# Band gap along the GaN-matched line of AlInGaN: a wrong attempt and its repair

## 1. Premises

Write the alloy as $\mathrm{Al}_x\mathrm{In}_z\mathrm{Ga}_g\mathrm{N}$, with cation fractions $x+z+g=1$. Subscripts A, I, G denote AlN, InN, GaN. The layer is homogeneous, at one fixed temperature, and coherent with relaxed GaN.

**Lattice.** The in-plane lattice constant obeys Vegard's law, $a=xa_A+za_I+ga_G$, with $a_A<a_G<a_I$. A layer with $a=a_G$ carries no misfit strain.

**Gap.** The unstrained gap has pairwise bowing with coefficients independent of composition:

$$E=xE_A+zE_I+gE_G-b_{AG}\,xg-b_{IG}\,zg-b_{AI}\,xz. \tag{1}$$

A positive $b$ lowers the gap.

**Matched line.** Put $x=(1-s)y$, $z=sy$, $g=1-y$, which gives $\mathrm{Ga}_{1-y}(\mathrm{In}_s\mathrm{Al}_{1-s})_y\mathrm{N}$. Then $a-a_G=y[(1-s)a_A+sa_I-a_G]$. This vanishes for every $y$ when

$$s=\frac{a_G-a_A}{a_I-a_A}. \tag{2}$$

The line runs from GaN at $y=0$ to matched InAlN at $y=1$. By (1), the gap of the latter is

$$E_m=(1-s)E_A+sE_I-C,\qquad C=s(1-s)\,b_{AI}. \tag{3}$$

Abbreviate $P=s\,b_{IG}+(1-s)\,b_{AG}$ and $\Delta=E_m-E_G$. The task is to find $E(y)$ for $0\le y\le1$.

**Model.** All numerical results belong to a model nitride with the following assumed parameters.

| Binary | Assumed $a$ (Å) | Assumed gap (eV) |
|---|---|---|
| AlN | 3.11 | 6.0 |
| GaN | 3.19 | 3.4 |
| InN | 3.55 | 0.7 |

The assumed bowing coefficients are $b_{AG}$ = 0.8 eV, $b_{IG}$ = 1.5 eV and $b_{AI}$ = 4.0 eV. They give $s$ = 0.182, $C$ = 0.595 eV, $P$ = 0.927 eV, $E_m$ = 4.441 eV and $\Delta$ = 1.041 eV.

## 2. Wrong attempt (one step and the answer are false)

**Step 1.** Treat the line as a pseudo-binary of GaN and matched InAlN. The chord between the end points is $(1-y)E_G+yE_m$, with $E_m$ from (3).

**Step 2.** Equation (1) is quadratic in $y$. Its departure from the chord vanishes at both ends, so

$$E(y)=(1-y)E_G+yE_m-B\,y(1-y) \tag{4}$$

with a constant $B$.

**Step 3.** The In–Ga and Al–Ga terms of (1) carry $zg=s\,y(1-y)$ and $xg=(1-s)\,y(1-y)$. Together they contribute $P$ to $B$.

**Step 4.** "The Al–In pairs bow the gap as well, with weight $s(1-s)$, so add their share to the other two": $B_w=P+C$.

**Wrong answer:**

$$E_w(y)=(1-y)E_G+yE_m-(P+C)\,y(1-y). \tag{5}$$

In the model $B_w$ = 1.52 eV, which exceeds $\Delta$. Since $E_w-E_G=y[\Delta-B_w(1-y)]$, the curve starts downward and stays below the GaN gap for $0<y<1-\Delta/B_w$, that is, up to $y$ = 0.316. The false conclusion: no matched layer in this range can serve as a cladding with a gap wider than that of GaN.

## 3. The symptom

Checking the end points reveals nothing. The factor $y(1-y)$ vanishes there, so (4) returns $E_G$ and $E_m$ for any $B$. The initial slope $\Delta-B$ and the curvature $2B$ of (4) do depend on $B$.

**Dilute limit.** The Al–In term of (1) is proportional to $xz=s(1-s)y^2$. It is of second order in $y$, so $b_{AI}$ cannot enter the slope at $y=0$. Differentiating (1) along the line gives

$$S\equiv\left.\frac{dE}{dy}\right|_{0}=s\,(E_I-E_G-b_{IG})+(1-s)(E_A-E_G-b_{AG}).$$

This is the weighted mean of the initial slopes of InGaN and AlGaN. Differentiating (5) gives instead

$$\left.\frac{dE_w}{dy}\right|_{0}=\Delta-P-C=S-2C.$$

The wrong slope contains the Al–In coefficient, in a limit where the Al–In term has dropped out. That is the giveaway. In the model $S$ = 0.709 eV, while $S-2C$ = −0.481 eV: even the sign is wrong.

**Ternary limit.** Steps 1–4 make no use of (2), so they can be tested at any $s$. Give Al the gap parameters of Ga: $E_A=E_G$, $b_{AG}=0$, $b_{AI}=b_{IG}=b$. Equation (1) then describes InGaN with indium fraction $sy$, whose bowing term is $-b\,sy(1-sy)$.

By (4), $B$ is the coefficient of $y^2$, so it must equal $s^2b$. Step 4 gives $sb+s(1-s)b=s(2-s)b$. At the model's $s$ this is too large by the factor $(2-s)/s$ = 10.

## 4. The faulty line

Step 4 is at fault. The end point $E_m$ already contains $-C$, so the chord of Step 1 already lowers the gap by $Cy$. Step 4 subtracts the Al–In bowing a second time, as $Cy(1-y)$.

| Al–In contribution to the gap | Wrong attempt | Required by (1) |
|---|---|---|
| Through the chord | $-Cy$ | $-Cy$ |
| Through $B$ | $-Cy(1-y)$ | $+Cy(1-y)$ |
| Sum | $-C(2y-y^2)$ | $-Cy^2$ |

Each of the two entries in the wrong column adds $-C$ to the initial slope. This accounts for the $-2C$ of Section 3.

## 5. Mended derivation

Substitute the line into (1) before grouping any terms:

$$E=(1-y)E_G+y\,[(1-s)E_A+sE_I]-P\,y(1-y)-Cy^2.$$

The Al–In term appears once, as $-Cy^2$. Split it with $y^2=y-y(1-y)$:

$$-Cy^2=-Cy+C\,y(1-y).$$

The first piece joins the square bracket and turns it into $E_m$, by (3). The second joins $-P\,y(1-y)$ and turns $P$ into $P-C$. Hence

$$\boxed{\begin{aligned}E(y)&=(1-y)E_G+yE_m-B\,y(1-y),\\ B&=s\,b_{IG}+(1-s)\,b_{AG}-s(1-s)\,b_{AI}.\end{aligned}} \tag{6}$$

The result holds for $0\le y\le1$ under the premises of Section 1: a homogeneous unstrained layer, Vegard's law and constant pairwise bowing.

The coefficient $b_{AI}$ stands in both $E_m$ and $B$, with opposite effects on the gap. For $C>0$ the chord subtracts $Cy$ where $Cy^2$ is due, and the term $-C$ in $B$ returns the excess.

Both checks now pass:

- The initial slope is $\Delta-B=\Delta-P+C=S$, free of $b_{AI}$.
- The ternary limit gives $B=sb-s(1-s)b=s^2b$.

In the model $B$ = 0.332 eV. Both $S$ and $B$ are positive, so $dE/dy=S+2By$ is positive along the whole line. The gap rises steadily from GaN, and the dip of Section 2 is absent.

## 6. Size of the error in a violet-laser cladding

Subtracting (6) from (5) gives

$$E_w-E=-2s(1-s)\,b_{AI}\,y(1-y). \tag{7}$$

The error is independent of the binary gaps and of the other two bowing coefficients. Its magnitude peaks at $y=1/2$, where it is $C/2$ = 298 meV in the model. Deleting $C$ from $B$ is an incomplete repair: $B=P$ leaves the error $-Cy(1-y)$, half of (7).

| $y$ | Correct $E$ (eV) | Wrong $E_w$ (eV) | $E_w-E$ (meV) |
|---|---|---|---|
| 1/10 | 3.474 | 3.367 | −107 |
| 1/4 | 3.598 | 3.375 | −223 |
| 1/2 | 3.838 | 3.540 | −298 |
| 3/4 | 4.119 | 3.896 | −223 |

**Design task.** A laser emits at $\lambda$ = 405 nm, a photon energy $hc/\lambda$ = 3.06 eV. Its strain-free cladding is to have a gap $\delta$ = 0.2 eV above that of GaN. By (4), the condition is $By^2+(\Delta-B)y=\delta$. For $B>0$ and $0<\delta<\Delta$, the root between 0 and 1 is

$$y=\frac{\sqrt{(\Delta-B)^2+4B\delta}-(\Delta-B)}{2B}.$$

| Design made with | $y$ | Al fraction | In fraction | Resulting $E-E_G$ from (6) (eV) |
|---|---|---|---|---|
| Correct $B$ | 0.252 | 0.206 | 0.0459 | 0.200 |
| Wrong $B_w$ | 0.553 | 0.453 | 0.101 | 0.494 |

The wrong design calls for 2.19 times the required aluminium and indium fractions and overshoots the target gap by 294 meV. Both designs satisfy (2), so both have the in-plane lattice constant $a_G$.

The wrong formula also rejects the correct layer. It places that layer's gap 24.5 meV below the GaN gap, and 0.314 eV above the laser photon energy. By (6), the model layer meets the target and its gap lies 0.539 eV above the photon energy.

Compared with the correct gap (6), the wrong gap (5) lies too low everywhere between the shared end points, as the plot of both along the matched line of the model ($s$ = 0.182) shows. The correct curve rises steadily and meets the target $E_G+\delta$ at $y$ = 0.252, while the wrong one stays below $E_G$ up to $y$ = 0.316. It reaches the target only at $y$ = 0.553, where the correct gap is already 294 meV too high.

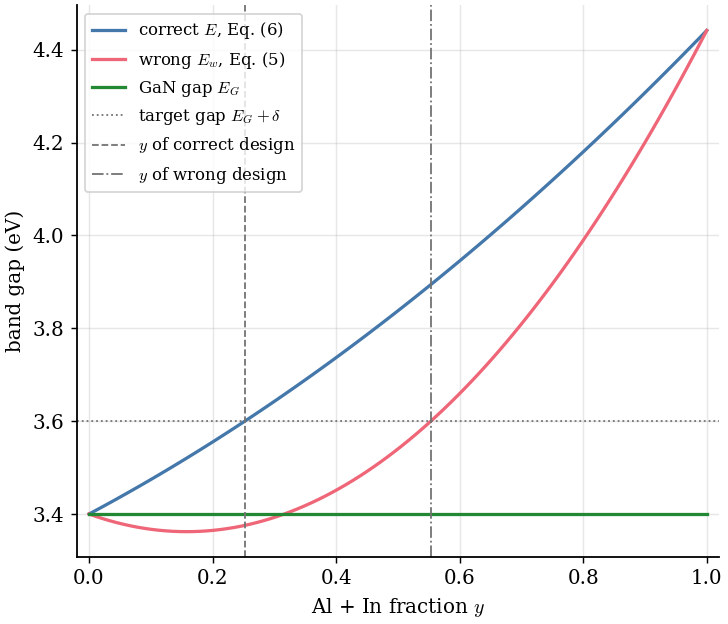

